An eigensolver can multiply its sparse matrix by $k$ vectors at once, so that each matrix entry fetched from memory serves all of them. To choose $k$, compare two times: moving the data and doing the arithmetic. If they overlap perfectly, the longer one sets the pace. The plots apply this model to a grid Hamiltonian on an idealised processor core with a 512 KiB cache, using either scalar or faster vector instructions.

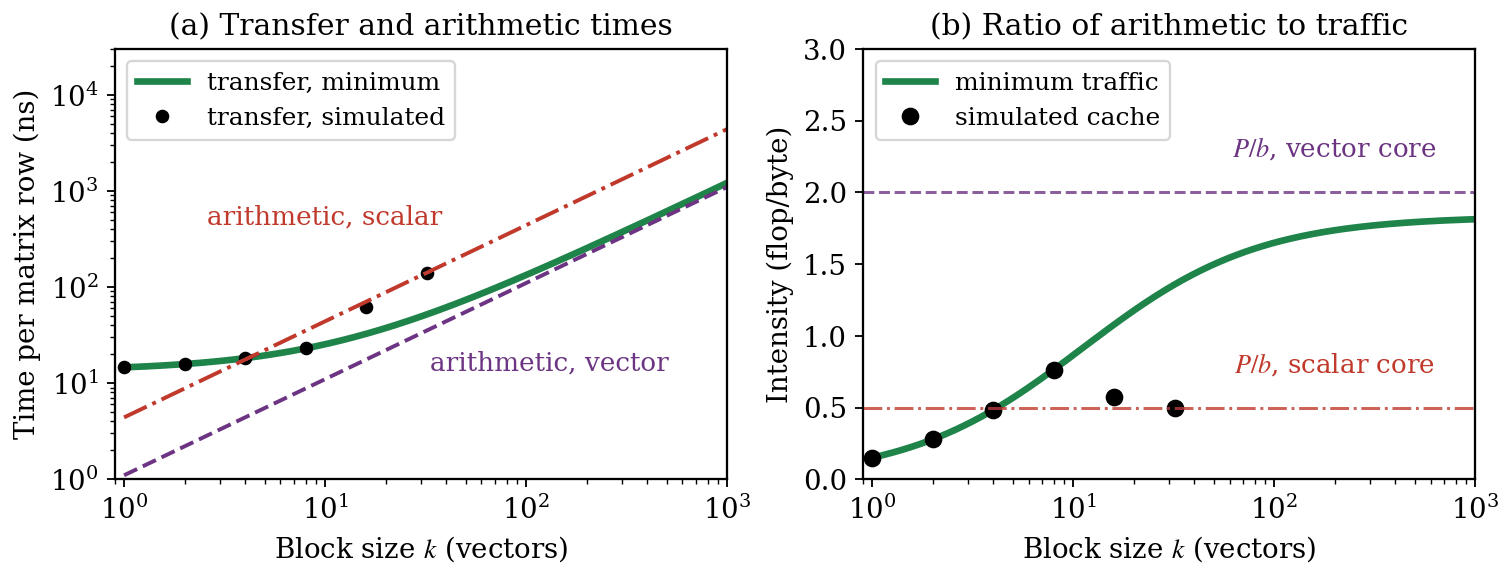

**Find the bottleneck.** In (a), start at the left on the green curve, which assumes each item is fetched only once. It is nearly flat: extra vectors share the costly matrix traffic. Follow it to the red line. Beyond that crossing, scalar arithmetic takes longer than this minimum transfer. The purple line offers no such crossing.

**See why.** Panel (b) divides arithmetic by traffic. Compare each curve or dot with $P/b$, the peak arithmetic rate over the memory bandwidth: below that line, memory limits the speed. Each added vector brings 44 flops per matrix row, but also 24 bytes of its own, so green levels off towards $44/24\approx1.83$ flop/byte. Compare that ceiling with the purple line: no block size can close the gap.

**Check the cache.** The black dots come from a simulated cache. Find the last one still on the green curve; beyond it, data are evicted before reuse and must be fetched again. In (a), the rightmost dot represents four times as many vectors as that last good one. Four good blocks need about $4\times23=92$ ns of transfer per row; the single large block needs about 140 ns. With vector instructions, split the block. With scalar ones, arithmetic already takes about 140 ns either way, so splitting gains little.

**Turn the knobs.** More bandwidth lowers both horizontal lines in (b) and leaves the curve and dots in place. A larger cache moves the dots instead: with 8 MiB, the rightmost one returns to the green curve.